\section*{Half-decomposition temperature and residence time}

The temperature $T_{50}$ is the temperature at which half of a precursor entering a heated zone has decomposed before it leaves. For a first-order precursor, a longer residence time lowers $T_{50}$. The size of the shift depends on how the residence time is specified, because the gas expands when the zone is heated. The derivation below specifies it at a fixed reference temperature $T_{\mathrm{ref}}$ and arrives at
\begin{equation}
\frac{dT_{50}}{d\ln\tau_{\mathrm{ref}}}=-\frac{R\,T_{50}^{2}}{E-R\,T_{50}},
\label{eq:main}
\end{equation}
where $E$ is the molar activation energy, $R$ the gas constant and $\tau_{\mathrm{ref}}$ the residence time referred to $T_{\mathrm{ref}}$. All temperatures are absolute.

\section*{Premises}

Tertiarybutylphosphine enters a tube in a stream of nitrogen. The tube has a heated zone of volume $V$, and the following premises define the model.

\begin{enumerate}
\item The flow is steady plug flow: the gas is uniform over each cross-section, and there is no mixing along the axis.
\item The heated zone has one temperature $T$ and one pressure $p$. Decomposition outside this zone is left out.
\item The gas is ideal.
\item The precursor is dilute. The equations are taken in the limit of vanishing precursor mole fraction, so that decomposition leaves the total molar flow $F$ unchanged.
\item The precursor is lost by one irreversible first-order gas-phase reaction. Its rate per unit volume is $k(T)\,c$, where $c$ is the molar concentration of the precursor and
\begin{equation}
k(T)=A\,e^{-E/(RT)} .
\label{eq:arr}
\end{equation}
The prefactor $A$ and the energy $E$ are positive constants.
\item The molar flow $F$ and the pressure $p$ are fixed. The residence time is changed through the heated volume $V$.
\end{enumerate}

\section*{Step 1: residence time of an expanding gas}

By the ideal gas law, a molar flow $F$ at temperature $T$ and pressure $p$ has the volume flow
\begin{equation}
Q(T)=\frac{FRT}{p}.
\label{eq:Q}
\end{equation}
Premises 2 and 4 make $Q$ the same at every position in the heated zone. The time that the gas spends there is therefore
\begin{equation}
\tau(T)=\frac{V}{Q(T)}=\frac{pV}{FRT}.
\label{eq:tau}
\end{equation}
The referred residence time is the same expression evaluated at $T_{\mathrm{ref}}$:
\begin{equation}
\tau_{\mathrm{ref}}=\frac{pV}{FRT_{\mathrm{ref}}}.
\label{eq:tauref}
\end{equation}
Dividing (\ref{eq:tau}) by (\ref{eq:tauref}) gives
\begin{equation}
\tau(T)=\tau_{\mathrm{ref}}\,\frac{T_{\mathrm{ref}}}{T}.
\label{eq:ratio}
\end{equation}

The two times play different roles. When the furnace temperature is scanned at fixed $V$, $F$ and $p$, the value of $\tau_{\mathrm{ref}}$ stays constant while $\tau(T)$ falls as $1/T$. The referred time thus labels a whole temperature scan, and the actual time belongs to one point of that scan.

\section*{Step 2: conversion in the heated zone}

Let $v$ be the heated volume that the gas has passed, running from $0$ to $V$, and let $n(v)$ be the molar flow of the precursor at that position. In steady state, the precursor flow lost across a slice $dv$ equals the amount decomposed in the slice per unit time:
\begin{equation}
-dn=k(T)\,c\,dv .
\label{eq:slice}
\end{equation}
The concentration is the molar flow divided by the volume flow, $c=n/Q$. Hence
\begin{equation}
\frac{dn}{n}=-\frac{k(T)}{Q(T)}\,dv .
\label{eq:ode}
\end{equation}
Neither $k$ nor $Q$ depends on $v$, so integration from the inlet to the outlet gives
\begin{equation}
\ln\frac{n(V)}{n(0)}=-\frac{k(T)\,V}{Q(T)}=-k(T)\,\tau(T).
\label{eq:lnn}
\end{equation}
The conversion $X=1-n(V)/n(0)$ is therefore
\begin{equation}
X=1-e^{-k(T)\,\tau(T)} .
\label{eq:X}
\end{equation}
Half conversion means $e^{-k\tau}=1/2$, which is the condition
\begin{equation}
k(T_{50})\,\tau(T_{50})=\ln 2 .
\label{eq:half}
\end{equation}

\section*{Step 3: which root is meant}

Inserting (\ref{eq:arr}) and (\ref{eq:ratio}) into the product $k\tau$ gives
\begin{equation}
k(T)\,\tau(T)=A\,\tau_{\mathrm{ref}}\,\frac{T_{\mathrm{ref}}}{T}\,e^{-E/(RT)} .
\label{eq:product}
\end{equation}
Heating acts on this product in two ways: it raises the rate constant and it shortens the stay. The logarithmic derivative at fixed $\tau_{\mathrm{ref}}$ shows the balance:
\begin{equation}
\frac{\partial\ln(k\tau)}{\partial T}=\frac{E}{RT^{2}}-\frac{1}{T}=\frac{E-RT}{RT^{2}} .
\label{eq:balance}
\end{equation}
The derivative is positive for $T<E/R$, zero at $T=E/R$ and negative above. As $T$ tends to zero, the exponential factor drives $k\tau$ to zero. The product therefore rises from zero to a maximum at $T=E/R$, where its value is
\begin{equation}
(k\tau)_{\max}=\frac{A\,\tau_{\mathrm{ref}}\,R\,T_{\mathrm{ref}}}{E\,e},
\label{eq:max}
\end{equation}
with $e$ the base of natural logarithms. If this maximum exceeds $\ln 2$, condition (\ref{eq:half}) has one root, and no more than one, in the interval $0<T<E/R$. That root is $T_{50}$: it is the temperature at which a furnace heated from the cold side first reaches half conversion. The denominator $E-RT_{50}$ in (\ref{eq:main}) is positive on this branch.

\section*{Step 4: the shift}

The logarithm of condition (\ref{eq:half}), with (\ref{eq:product}) inserted, reads
\begin{equation}
\ln(A\,\tau_{\mathrm{ref}})+\ln\frac{T_{\mathrm{ref}}}{T_{50}}-\frac{E}{RT_{50}}=\ln(\ln 2).
\label{eq:log}
\end{equation}
This equation defines $T_{50}$ as a function of $\ln\tau_{\mathrm{ref}}$. The function is differentiable by the implicit function theorem, because the derivative of the left side with respect to temperature is (\ref{eq:balance}), which is nonzero for $T_{50}<E/R$.

Now change $\ln\tau_{\mathrm{ref}}$ by a small amount and let $T_{50}$ follow. The first term of (\ref{eq:log}) changes by $d\ln\tau_{\mathrm{ref}}$, the second by $-dT_{50}/T_{50}$ and the third by $+E\,dT_{50}/(RT_{50}^{2})$. The right side is constant, so
\begin{equation}
d\ln\tau_{\mathrm{ref}}+\left(\frac{E}{RT_{50}^{2}}-\frac{1}{T_{50}}\right)dT_{50}=0 .
\label{eq:diff}
\end{equation}
Putting the bracket over a common denominator and solving for the derivative gives
\begin{equation}
\frac{dT_{50}}{d\ln\tau_{\mathrm{ref}}}=-\frac{R\,T_{50}^{2}}{E-R\,T_{50}},
\label{eq:result}
\end{equation}
which is (\ref{eq:main}). The sign is negative, so a larger heated volume lowers the half-decomposition temperature.

The prefactor $A$ does not appear in the slope once $T_{50}$ is known. The reference temperature does not appear either: a different choice of $T_{\mathrm{ref}}$ multiplies every $\tau_{\mathrm{ref}}$ by the same constant, which adds a constant to $\ln\tau_{\mathrm{ref}}$ and leaves the derivative as it is.

\section*{Step 5: the same shift in terms of the actual residence time}

Let $\tau_{50}=\tau(T_{50})$ be the time that the gas actually spends in the zone at half conversion. Condition (\ref{eq:half}) then reads $\ln A-E/(RT_{50})+\ln\tau_{50}=\ln(\ln 2)$, where $A$ and $\tau_{50}$ are measured in reciprocal units. Differentiation gives
\begin{equation}
\frac{dT_{50}}{d\ln\tau_{50}}=-\frac{R\,T_{50}^{2}}{E}.
\label{eq:local}
\end{equation}
The two slopes describe the same physical change. From (\ref{eq:ratio}),
\begin{equation}
d\ln\tau_{50}=d\ln\tau_{\mathrm{ref}}-\frac{dT_{50}}{T_{50}} .
\label{eq:link}
\end{equation}
When $V$ is enlarged, $T_{50}$ falls, the gas at half conversion is cooler and denser, and its actual residence time grows by a larger factor than $\tau_{\mathrm{ref}}$. The shift per unit of $\ln\tau_{\mathrm{ref}}$ is therefore larger in magnitude than the shift per unit of $\ln\tau_{50}$. The ratio of (\ref{eq:result}) to (\ref{eq:local}) is $E/(E-RT_{50})$.

This matters when an activation energy is extracted from a measured slope. Let $S=-dT_{50}/d\ln\tau_{\mathrm{ref}}$ be the positive size of the slope. Solving (\ref{eq:result}) for $E$ gives
\begin{equation}
E=\frac{R\,T_{50}^{2}}{S}+R\,T_{50}.
\label{eq:Efromslope}
\end{equation}
Inserting $S$ into (\ref{eq:local}) instead would return the first term alone, and the energy would come out too low by $RT_{50}$.

\section*{Step 6: finite changes}

A change of hardware alters the residence time by a finite factor. Write (\ref{eq:log}) for two heated volumes, with referred times $\tau_1$ and $\tau_2$ and half-decomposition temperatures $T_1$ and $T_2$. Subtracting the first equation from the second removes $A$, $T_{\mathrm{ref}}$ and $\ln(\ln 2)$:
\begin{equation}
\ln\frac{\tau_2}{\tau_1}=\frac{E}{R}\left(\frac{1}{T_2}-\frac{1}{T_1}\right)+\ln\frac{T_2}{T_1}.
\label{eq:finite}
\end{equation}
This relation holds for any ratio $\tau_2/\tau_1$ for which both roots exist. Solved for the energy, it becomes
\begin{equation}
E=R\,\frac{\ln(\tau_2/\tau_1)-\ln(T_2/T_1)}{1/T_2-1/T_1},
\label{eq:Etwo}
\end{equation}
so two scans at different heated volumes determine $E$ within the model.

The slope (\ref{eq:result}) gives the tangent estimate
\begin{equation}
T_2\approx T_1-\frac{R\,T_1^{2}}{E-R\,T_1}\,\ln\frac{\tau_2}{\tau_1}.
\label{eq:tangent}
\end{equation}
The side on which this estimate errs follows from the second derivative. With $a=E/R$, the slope is $-T_{50}^{2}/(a-T_{50})$. Its derivative with respect to $T_{50}$ is $-T_{50}(2a-T_{50})/(a-T_{50})^{2}$. The chain rule multiplies this by the slope itself:
\begin{equation}
\frac{d^{2}T_{50}}{d(\ln\tau_{\mathrm{ref}})^{2}}=\frac{T_{50}^{3}\,(2a-T_{50})}{(a-T_{50})^{3}} .
\label{eq:curv}
\end{equation}
For $T_{50}<a$ every factor is positive, so $T_{50}$ is a convex function of $\ln\tau_{\mathrm{ref}}$ and lies above its tangent. For a longer residence time, the tangent estimate overstates the drop in $T_{50}$. For a shorter one, it understates the rise.

\section*{Step 7: other conversion levels and other knobs}

Let $X_*$ be any conversion between 0 and 1, and let $T_*$ be the temperature at which it is reached on the branch $T_*<E/R$. Equation (\ref{eq:X}) replaces $\ln 2$ in (\ref{eq:half}) by $-\ln(1-X_*)$. This is again a constant, and it vanishes on differentiation. The slope of $T_*$ is (\ref{eq:result}) with $T_*$ in place of $T_{50}$.

The molar flow can also be changed from one scan to the next, with $V$ and $p$ held fixed. Equation (\ref{eq:tauref}) then gives $d\ln\tau_{\mathrm{ref}}=-d\ln F$, and
\begin{equation}
\frac{dT_{50}}{d\ln F}=+\frac{R\,T_{50}^{2}}{E-R\,T_{50}} .
\label{eq:flow}
\end{equation}
Here $F$ is constant within each scan, and a higher carrier flow raises $T_{50}$. A change of pressure can be treated in the same way under the added premise that $k$ does not depend on pressure.

\section*{Numerical illustration: doubling the heated volume}

Consider a model precursor in the role of tertiarybutylphosphine, dilute in nitrogen. Its rate parameters are assumed: $A$ = 10¹⁴ s$^{-1}$ and $E$ = 200 kJ/mol. The temperatures below therefore belong to the model and are not measured properties of the compound. The operating conditions are a pressure of 10000 Pa, a total molar flow of 0.0002 mol/s and a reference temperature of 300 K. The heated volume is increased from 50 cm$^3$ to 100 cm$^3$.

\textbf{Referred residence times.} Equation (\ref{eq:tauref}) gives $\tau_1$ = 1.00 s and $\tau_2$ = 2.00 s.

\textbf{Starting point.} The maximum (\ref{eq:max}) exceeds $\ln 2$ for the smaller volume, and hence also for the larger one, so both roots exist. Solving (\ref{eq:log}) numerically for the smaller volume gives $T_1$ = 759.4 K. At this temperature the gas spends 0.396 s in the zone.

\textbf{Slope.} At $T_1$ the thermal energy $RT_1$ is 6.31 kJ/mol. Equation (\ref{eq:result}) then gives a drop of 24.8 K per unit of $\ln\tau_{\mathrm{ref}}$. Equation (\ref{eq:local}) gives 24.0 K per unit of $\ln\tau_{50}$.

\textbf{Shift.} For a doubled volume, $\ln(\tau_2/\tau_1)=\ln 2$, and the tangent estimate (\ref{eq:tangent}) predicts a drop of 17.16 K. Solving (\ref{eq:log}) for the larger volume gives $T_2$ = 742.6 K, a drop of 16.77 K. The tangent estimate overstates the drop, as the convexity requires.

The curve of $T_{50}$ against $\tau_{\mathrm{ref}}$, on a logarithmic time axis, lies above its tangent at $\tau_1$ on both sides of the point of contact. Both lines are drawn for the assumed $A$ = 10¹⁴ s$^{-1}$ and $E$ = 200 kJ/mol, with $T_{\mathrm{ref}}$ = 300 K. The gap between them is small for a doubled residence time and widens as $\tau_{\mathrm{ref}}$ moves further from $\tau_1$ in either direction.

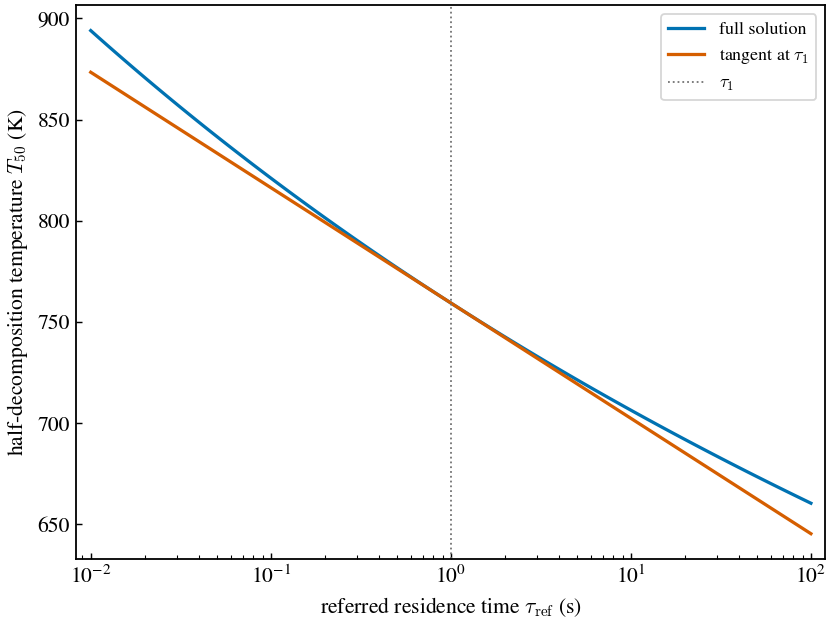

\textbf{Conversion at the old temperature.} If the furnace stays at $T_1$ while the volume is doubled, $k\tau$ rises from $\ln 2$ to $2\ln 2$, and (\ref{eq:X}) raises the conversion from 1/2 to 3/4. Lowering the furnace to $T_2$ brings it back to 1/2.

\textbf{Energy from the slope.} Equation (\ref{eq:Efromslope}) returns the assumed 200 kJ/mol from the slope at $T_1$. Its first term alone would give 194 kJ/mol.